# Marshall sign rule and Lieb–Mattis ordering of total spin

## Premises and notation

Spins are in units of $\hbar$. A finite set of sites carries spins $s_i\ge 1/2$ and is split into two non-empty sublattices $A$ and $B$. The Hamiltonian is

$$H=\sum_{(ij)}J_{ij}\,\mathbf s_i\cdot\mathbf s_j ,\tag{1}$$

with each bond $(ij)$ counted once. Three premises are imposed.

- **Bipartite:** each bond joins a site $i\in A$ to a site $j\in B$.
- **Antiferromagnetic:** $J_{ij}>0$ on each bond.
- **Connected:** any two sites are joined by a path of bonds.

The $J_{ij}$ need not be equal, nor need the $s_i$. Define

$$S_A=\sum_{i\in A}s_i,\qquad S_B=\sum_{j\in B}s_j,\qquad S_0=|S_A-S_B|,\qquad S_{\max}=S_A+S_B ,$$

and name the sublattices so that $S_A\ge S_B$.

$H$ commutes with the total spin $\mathbf S=\sum_i\mathbf s_i$, so its levels consist of multiplets of spin $S$. *Sector* $M$ is the eigenspace $S^z=M$. It contains one member of each multiplet with $S\ge|M|$. $E(S)$ denotes the lowest energy among the multiplets of spin $S$.

Label the states of site $i$ by the number of *quanta* $n_i=s_i-m_i$, where $m_i$ is the eigenvalue of $s_i^z$. The site is *empty* at $n_i=0$ and *full* at $n_i=2s_i$. With Condon–Shortley phases,

$$s_i^+|n_i\rangle=\sqrt{n_i(2s_i-n_i+1)}\,|n_i-1\rangle,\qquad s_i^-|n_i\rangle=\sqrt{(n_i+1)(2s_i-n_i)}\,|n_i+1\rangle .\tag{2}$$

A *configuration* $\alpha=(n_1,n_2,\dots)$ labels a product state $|\alpha\rangle$. Sector $M$ is spanned by the configurations with $\sum_i n_i=S_{\max}-M$.

## Problem 1. The sublattice rotation

Find a unitary transformation, diagonal in the configurations, that makes each off-diagonal element of $H$ negative or zero.

**Solution.** Write

$$\mathbf s_i\cdot\mathbf s_j=s_i^zs_j^z+\tfrac12\left(s_i^+s_j^-+s_i^-s_j^+\right).$$

The first term is diagonal. The second moves one quantum along the bond, with a non-negative amplitude by (2).

Let $n_B(\alpha)=\sum_{j\in B}n_j$, an integer, and set

$$U=\exp\Big[i\pi\sum_{j\in B}(s_j-s_j^z)\Big],\qquad U|\alpha\rangle=(-1)^{n_B(\alpha)}|\alpha\rangle .$$

Up to a phase, $U$ rotates the spins of $B$ by $\pi$ about $z$. It obeys $U=U^\dagger=U^{-1}$ and preserves each sector.

For $j\in B$ the operators $s_j^\pm$ change $n_B$ by one, so $Us_j^\pm U=-s_j^\pm$. All $s^z$ and all spins of $A$ are unchanged. Each bond has one end in $B$, hence

$$H'=UHU=\sum_{(ij)}J_{ij}\Big[s_i^zs_j^z-\tfrac12\left(s_i^+s_j^-+s_i^-s_j^+\right)\Big].\tag{3}$$

With $J_{ij}>0$, the matrix $h_{\alpha\beta}=\langle\alpha|H'|\beta\rangle$ is real and symmetric, and $h_{\alpha\beta}\le0$ for $\alpha\ne\beta$.

Call $\alpha$ and $\beta$ *linked* if they differ by the move of one quantum along one bond. By (2), an off-diagonal element is strictly negative for a linked pair and zero otherwise.

## Problem 2. Each sector is connected

Show that any two configurations of one sector are joined by a chain of links.

**Solution.** *Step 1: transfer between distant sites.* Let site $p$ be non-empty and another site $q$ non-full. Claim: a chain of links moves one quantum from $p$ to $q$ and restores all other occupations.

Use induction on the length of a shortest path from $p$ to $q$, which exists because the bonds connect all sites. Length one is a single link. For a longer path let $r$ be the site next to $p$.

- If $r$ is not full, move a quantum $p\to r$. Now $r$ is non-empty, and the induction hypothesis supplies $r\to q$.
- If $r$ is full, it is non-empty because $2s_r\ge1$. Carry out $r\to q$ first. Now $r$ is not full, and $p\to r$ is allowed.

In both cases $n_r$ returns to its initial value.

*Step 2: reaching the target.* Let $\alpha\ne\beta$ have the same total number of quanta. Then there are sites with $n_p(\alpha)>n_p(\beta)$ and $n_q(\alpha)<n_q(\beta)$. In $\alpha$, site $p$ is non-empty and site $q$ is non-full. The transfer $p\to q$ lowers $\sum_i|n_i(\alpha)-n_i(\beta)|$ by 2. After finitely many transfers this sum is zero.

## Problem 3. The Marshall sign rule

Show that the lowest state of each sector is non-degenerate and, after the rotation $U$, nodeless: its amplitudes are all non-zero and of one sign. Deduce the sign of the transverse spin correlations.

**Solution.** The eigenvectors of $h$ can be chosen real. Let $f$ be any real normalised eigenvector with the lowest eigenvalue $\varepsilon_M$ of the sector. Let $|f|$ be the vector with components $|f_\alpha|$, also normalised.

*Step 1: $|f|$ is a lowest eigenvector too.* The diagonal terms cancel in the difference

$$|f|^{\mathsf T}h\,|f|-f^{\mathsf T}h\,f=\sum_{\alpha\ne\beta}h_{\alpha\beta}\big(|f_\alpha||f_\beta|-f_\alpha f_\beta\big)\le0 .\tag{4}$$

By the variational principle the left side cannot be negative. It therefore vanishes, and $h|f|=\varepsilon_M|f|$.

*Step 2: no zeros.* Suppose $f_\alpha=0$. Row $\alpha$ of the eigenvalue equation for $|f|$ reads

$$\sum_{\beta\ne\alpha}h_{\alpha\beta}|f_\beta|=0 .$$

No term is positive, so $f_\beta=0$ for each $\beta$ linked to $\alpha$. By Problem 2 the zeros spread through the sector, which contradicts the normalisation.

*Step 3: one sign.* The sum in (4) vanishes and has no positive term, so each term vanishes. Hence $f_\alpha f_\beta>0$ for each linked pair. By Problem 2 all components share one sign, which we choose positive.

*Step 4: no degeneracy.* A degenerate level would contain two orthogonal real eigenvectors. By Step 3 both could be chosen positive, and two positive vectors are not orthogonal.

Undoing the rotation gives the **Marshall sign rule** for the lowest state of $H$ in sector $M$:

$$|\psi_M\rangle=\sum_\alpha(-1)^{n_B(\alpha)}f_\alpha\,|\alpha\rangle,\qquad f_\alpha>0\ \text{ for each }\alpha\text{ in the sector}.\tag{5}$$

For $i\ne j$ the operator $s_i^xs_j^x+s_i^ys_j^y=\tfrac12(s_i^+s_j^-+s_i^-s_j^+)$ has non-negative elements. It changes $n_B$ by one if the two sites lie on different sublattices, and conserves $n_B$ otherwise. By (5), its expectation value in $\psi_M$ is $\le0$ between the sublattices and $\ge0$ within one.

## Problem 4. Uniform coupling

Join each site of $A$ to each site of $B$ with the same $J>0$. Find the spectrum, and the spin of the lowest state of each sector.

**Solution.** With $\mathbf T_A=\sum_{i\in A}\mathbf s_i$ and $\mathbf T_B=\sum_{j\in B}\mathbf s_j$,

$$H_{\rm u}=J\,\mathbf T_A\cdot\mathbf T_B=\frac J2\left(\mathbf S^2-\mathbf T_A^2-\mathbf T_B^2\right).$$

The three squares commute. Write the eigenvalues of $\mathbf T_A^2$ and $\mathbf T_B^2$ as $a(a+1)$ and $b(b+1)$, with $a\le S_A$ and $b\le S_B$. Then

$$E_{\rm u}(S,a,b)=\frac J2\big[S(S+1)-a(a+1)-b(b+1)\big],\qquad |a-b|\le S\le a+b .\tag{6}$$

*Case $|M|\ge S_0$.* The states of the sector have $S\ge|M|$. Expression (6) increases with $S$ and decreases with $a$ and $b$. The choice $S=|M|$, $a=S_A$, $b=S_B$ satisfies the triangle condition and is therefore the minimum. Thus

$$E_{\rm u}(S)=\frac J2\big[S(S+1)-S_A(S_A+1)-S_B(S_B+1)\big],\qquad S_0\le S\le S_{\max}.\tag{7}$$

*Case $|M|<S_0$.* First find the minimum over all states. At fixed $a,b$ let $x=\max(a,b)$ and $y=\min(a,b)$. The lowest level has $S=x-y$ and energy

$$\frac J2\big[(x-y)(x-y+1)-x(x+1)-y(y+1)\big]=-J\,y\,(x+1).\tag{8}$$

Here $x\le S_A$ and $y\le S_B$, with $S_B>0$. So (8) is at least $-JS_B(S_A+1)$, and equality requires $x=S_A$, $y=S_B$, hence $S=S_0$. This multiplet has a member in each sector with $|M|<S_0$, and that member is the lowest state there.

In both cases the lowest state $\psi_M^{\rm u}$ of the sector has spin $\max(|M|,S_0)$.

## Problem 5. The Lieb–Mattis ordering

For any $H$ that meets the three premises, find the spin of $\psi_M$, the ground spin, and the order of the $E(S)$ above it.

**Solution.** *Step 1: $\psi_M$ has a definite spin.* $\mathbf S^2$ commutes with $H$ and $S^z$. So $\mathbf S^2\psi_M$ lies in the lowest eigenspace of the sector, which is one-dimensional. Hence $\psi_M$ is an eigenvector of $\mathbf S^2$.

*Step 2: comparison with uniform coupling.* On the same sites and sublattices, $H_{\rm u}$ also meets the three premises. Both $\psi_M$ and $\psi_M^{\rm u}$ have the form (5), and the signs cancel in the overlap:

$$\langle\psi_M^{\rm u}|\psi_M\rangle=\sum_\alpha f^{\rm u}_\alpha f_\alpha>0 .\tag{9}$$

Eigenvectors of $\mathbf S^2$ with different eigenvalues are orthogonal. The two states therefore have the same spin:

$$\psi_M\ \text{has spin}\ \max(|M|,S_0).\tag{10}$$

Each multiplet of that spin has a member in the sector, so $\varepsilon_M=E\big(\max(|M|,S_0)\big)$.

*Step 3: spins above $S_0$.* Let $S_0\le S<S_{\max}$ and take the sector $M=S$. Its lowest state has spin $S$ and energy $E(S)$. The lowest multiplet of spin $S+1$ also has a member in this sector. That member is orthogonal to the non-degenerate lowest state, so it lies strictly higher.

*Step 4: spins below $S_0$.* Let a spin $S<S_0$ occur, and again take $M=S$. The lowest state now has spin $S_0$ and energy $E(S_0)$. Each state of spin $S$ in the sector lies strictly higher.

Together these give the **Lieb–Mattis ordering**:

$$E(S+1)>E(S)\quad(S_0\le S<S_{\max}),\qquad E(S)>E(S_0)\quad(S<S_0).\tag{11}$$

The ground spin is $S_0=|S_A-S_B|$. Since $\psi_{S_0}$ is non-degenerate in its sector, the ground level is a single multiplet of $2S_0+1$ states. The result holds for a finite system with the isotropic Hamiltonian (1) under the three premises, whatever the sizes of the $J_{ij}$.

## Problem 6. The Fe₄ star: levels

Model a star-shaped Fe₄ cluster by four spins, each with an assumed spin $s$ = 2.5. A central spin $c$ is bonded to the outer spins 1, 2, 3 with an assumed common coupling $J$ = 2 meV:

$$H=J\,\mathbf s_c\cdot(\mathbf s_1+\mathbf s_2+\mathbf s_3).\tag{12}$$

All numbers below belong to this model.

(a) Find the ground spin and all $E(S)$.

(b) Identify the first excited level.

(c) Add a Zeeman term $g\mu_{\rm B}B_zS^z$ with an assumed $g$ = 2 and $B_z>0$. Find the fields at which the ground state changes.

**Solution.** (a) Take $A=\{1,2,3\}$ and $B=\{c\}$. The three premises hold, with $S_A=15/2$ and $S_B=5/2$. By (11) the ground spin is $S_0=5$, the ground level has 11 states, and $E(5)<E(6)<\dots<E(10)$.

Each outer spin is bonded to the single site of $B$. So (12) is the uniform model, and (6) applies with $b=5/2$. From (8),

$$E(5)=-J\,S_B(S_A+1),$$

which is -21.25 $J$, or -42.5 meV.

At fixed $S$ the lowest level has the largest allowed $a$. The limits are $a\le15/2$ and the triangle condition $a\le S+5/2$.

For $S\ge5$ take $a=15/2$. Equation (7) gives

$$E(S)-E(5)=\frac J2\big[S(S+1)-30\big],\qquad E(S+1)-E(S)=J(S+1).\tag{13}$$

For $S\le5$ take $a=S+5/2$. Equation (8) gives $E(S)=-\tfrac52J\left(S+\tfrac72\right)$, so

$$E(S)-E(5)=\tfrac52J\,(5-S).\tag{14}$$

The number of multiplets at $E(S)$ equals the number of ways the outer spins couple to the required $a$. For $q\le5$ quanta the capacity of a site imposes no restriction, and three sites have $\binom{q+2}{2}$ configurations. The number of outer multiplets with $a=15/2-q$ is the increase from $q-1$ to $q$:

$$\binom{q+2}{2}-\binom{q+1}{2}=q+1 .$$

For $S\le5$ we have $q=5-S$, which gives $6-S$ multiplets.

| $S$ | $a$ | multiplets at $E(S)$ | $E(S)-E(5)$ in meV |
|---|---|---|---|
| 0 | 5/2 | 6 | 25.0 |
| 1 | 7/2 | 5 | 20.0 |
| 2 | 9/2 | 4 | 15.0 |
| 3 | 11/2 | 3 | 10.0 |
| 4 | 13/2 | 2 | 5.0 |
| 5 | 15/2 | 1 | 0 |
| 6 | 15/2 | 1 | 12.0 |
| 7 | 15/2 | 1 | 26.0 |
| 8 | 15/2 | 1 | 42.0 |
| 9 | 15/2 | 1 | 60.0 |
| 10 | 15/2 | 1 | 80.0 |

(b) Among the spins $S\ne5$, the smallest excitation energy is $\tfrac52J$, at $S=4$. The second level of spin 5 has $a=13/2$ and lies $\tfrac{15}2J$ above the ground level by (6). The first excited level therefore consists of two $S=4$ multiplets, 18 states in all. The gap is $\Delta=\tfrac52J$ = 5.0 meV, or $\Delta/k_{\rm B}$ = 58.0 K.

(c) The Zeeman term is constant within a sector. By (10) the lowest energy of sector $M$ becomes

$$E\big(\max(|M|,5)\big)+g\mu_{\rm B}B_zM .$$

Among the sectors with $|M|\le5$ the lowest is $M=-5$. For $S\ge5$, (13) shows that $M=-(S+1)$ crosses $M=-S$ at

$$B_z=\frac{(S+1)J}{g\mu_{\rm B}},\qquad S=5,\dots,9 .$$

These fields increase with $S$, so the ground state passes through $M=-5,-6,\dots,-10$ in turn. The first step lies at 104 T, and the steps are 17.3 T apart.

## Problem 7. The Fe₄ star: signs and local spins

Construct the ground state of (12) with $S=M=5$ and verify (5). Find the local spins and the transverse correlation on a bond.

**Solution.** Let the centre hold $n$ quanta, so that $m_c=5/2-n$ and $n_B=n$. The outer spins are in the state $a=15/2$, $m_A=5/2+n$:

$$|\psi_5\rangle=\sum_{n=0}^5v_n\,\big|\tfrac{15}2,\tfrac52+n\big\rangle_A\,|n\rangle_c .$$

A state with $S=M$ is annihilated by $S^+=T_A^++s_c^+$. Collect the coefficient of $|\tfrac{15}2,\tfrac72+n\rangle_A|n\rangle_c$ for $n=0,\dots,4$:

$$v_n\sqrt{(5-n)(11+n)}+v_{n+1}\sqrt{(n+1)(5-n)}=0 .$$

Hence $v_{n+1}/v_n=-\sqrt{(11+n)/(n+1)}$, and $v_n^2$ is proportional to $\binom{10+n}{n}$. The identity $\sum_{n=0}^{p}\binom{r+n}{n}=\binom{r+p+1}{p}$ fixes the norm:

$$v_n=(-1)^n\sqrt{\binom{10+n}{n}\Big/\binom{16}{5}} .\tag{15}$$

The state $|\tfrac{15}2,m_A\rangle_A$ results from repeated action of $T_A^-$ on the state with all outer spins up. By (2) it has a positive amplitude on each outer configuration with that $m_A$. The sign of a configuration in $\psi_5$ is thus $(-1)^n=(-1)^{n_B}$, and no amplitude vanishes, as (5) requires.

| $n$ | 0 | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|---|
| $v_n^2$ | 2.29 × 10⁻⁴ | 0.00252 | 0.0151 | 0.0655 | 0.229 | 0.688 |

The term $n=5$ is the product state with the outer spins fully up and the centre fully down. Its weight is $11/16$.

For the mean of $n$ use $n\binom{10+n}{n}=11\binom{10+n}{n-1}$ and the same identity:

$$\langle n\rangle=11\binom{16}{4}\Big/\binom{16}{5}=11\cdot\frac5{12}.$$

The central spin has $\langle s_c^z\rangle=\tfrac52-\langle n\rangle$ = −2.083. The state is symmetric in the outer spins, so each has $\langle s_i^z\rangle=\tfrac13\big(5-\langle s_c^z\rangle\big)$ = 2.361.

The transverse correlation on a bond is the total correlation minus its $z$ part:

$$\langle s_i^xs_c^x+s_i^ys_c^y\rangle=\frac13\Big[\frac{E(5)}J-\sum_{n=0}^5v_n^2\big(\tfrac52+n\big)\big(\tfrac52-n\big)\Big].$$

Its value is −1.998, negative as Problem 3 demands.

## Problem 8. The Fe₄ star with one weak bond

Keep the coupling $J$ on bonds 1 and 2, and give bond 3 the coupling $\lambda J$ with an assumed $\lambda$ = 0.5. Find the ground spin and compute $E(S)$ for $S\ge5$.

**Solution.** With $\mathbf t=\mathbf s_1+\mathbf s_2$,

$$H=J\,\mathbf t\cdot\mathbf s_c+\lambda J\,\mathbf s_3\cdot\mathbf s_c .$$

For any $\lambda>0$ the three premises hold with the same $S_A$ and $S_B$. The ground spin stays 5, and (11) applies.

The operator $\mathbf t^2$, with eigenvalues $t(t+1)$, commutes with $H$ and $S^z$. So the non-degenerate $\psi_M$ has a definite $t$. By (9) it overlaps $\psi_M^{\rm u}$, which has $a=15/2$ and hence $t=5$. Therefore $\psi_M$ has $t=5$ in each sector.

The problem reduces to three spins $5$, $5/2$, $5/2$. Their matrix in sector $M$ follows from (2) and (3), with $\mathbf t$ treated as one site of spin 5. For $k=10-M\le5$ quanta its dimension is $\binom{k+2}{2}$, at most 21. By (10), its lowest eigenvalue at $M=S$ is $E(S)$. Numerical diagonalisation gives:

| $S$ | dimension | $E(S)/J$ | $E(S)-E(S-1)$ in meV |
|---|---|---|---|
| 5 | 21 | -17.845 | |
| 6 | 15 | -12.956 | 9.78 |
| 7 | 10 | -7.184 | 11.54 |
| 8 | 6 | -0.508 | 13.35 |
| 9 | 3 | 7.089 | 15.20 |
| 10 | 1 | 15.625 | 17.07 |

All differences are positive, in agreement with (11). The lowest eigenvalue in sector $M=4$ is -17.845 $J$. It equals $E(5)$, as (10) requires: this state is the $M=4$ member of the ground multiplet.

The excitation energy $E(S)-E(5)$ is plotted against $S$ at $J$ = 2 meV, for equal bonds and, at $S\ge5$, for one weak bond with $\lambda$ = 0.5, each measured from its own ground level. With equal bonds it falls linearly to the minimum at $S_0=5$ and then rises quadratically, following (14) and (13); only integer $S$ on the line are levels. The weak bond lowers the excitation energies above $S_0$ but keeps their order, as (11) requires.

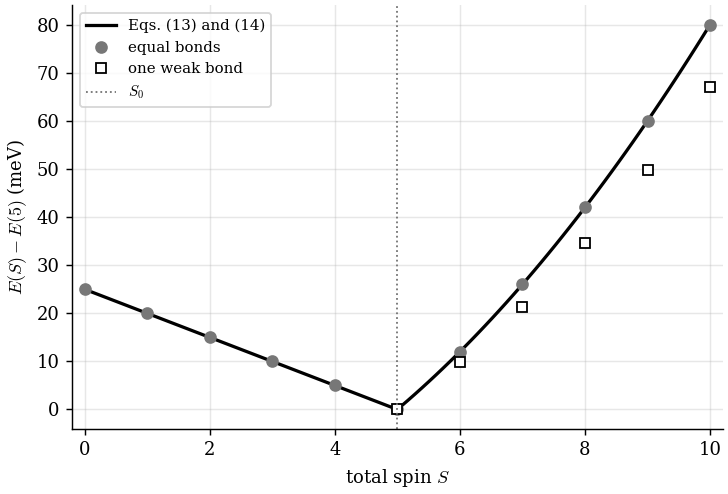

## Problem 9. The Fe₄ star with bonds between the outer spins

Add $J'(\mathbf s_1\cdot\mathbf s_2+\mathbf s_2\cdot\mathbf s_3+\mathbf s_3\cdot\mathbf s_1)$ to (12). For $J'\ne0$ the bonds form triangles, so the bipartite premise fails. For which $J'$ is the ground level still a single $S=5$ multiplet?

**Solution.** The added term equals $\tfrac12J'\big[\mathbf T_A^2-3s(s+1)\big]$. It shifts the levels (6) by an amount that depends on $a$ and not on $S$. At fixed $a$ the lowest level still has $S=|a-5/2|$. By (8) its energy is

$$e(a)=\frac{J'}2\big[a(a+1)-3s(s+1)\big]-J\times\begin{cases}\tfrac52(a+1),&a\ge5/2,\\[2pt]\tfrac72\,a,&a\le5/2.\end{cases}$$

Lowering $a$ by one costs

$$e(a-1)-e(a)=\begin{cases}\tfrac52J-aJ',&a\ge7/2,\\[2pt]\tfrac72J-aJ',&a=5/2,\ 3/2.\end{cases}$$

For $J'<J/3$ all these steps are positive. The minimum is then at $a=15/2$, with $S=5$.

For $J/3<J'<5J/13$ the step from $a=15/2$ is negative and all the others are positive. The minimum is at $a=13/2$, and the ground level consists of two $S=4$ multiplets. For still larger $J'$ the step from $a=15/2$ remains negative, so $S=5$ does not return. With bonds inside a sublattice, both the value $|S_A-S_B|$ of the ground spin and the uniqueness of the ground multiplet can therefore fail.

The model Fe₄ star thus has a single $S=5$ ground multiplet for any three positive couplings to the centre when $J'=0$. With three equal couplings $J$ it keeps this ground multiplet for $J'<J/3$, that is, for $J'$ below 0.667 meV.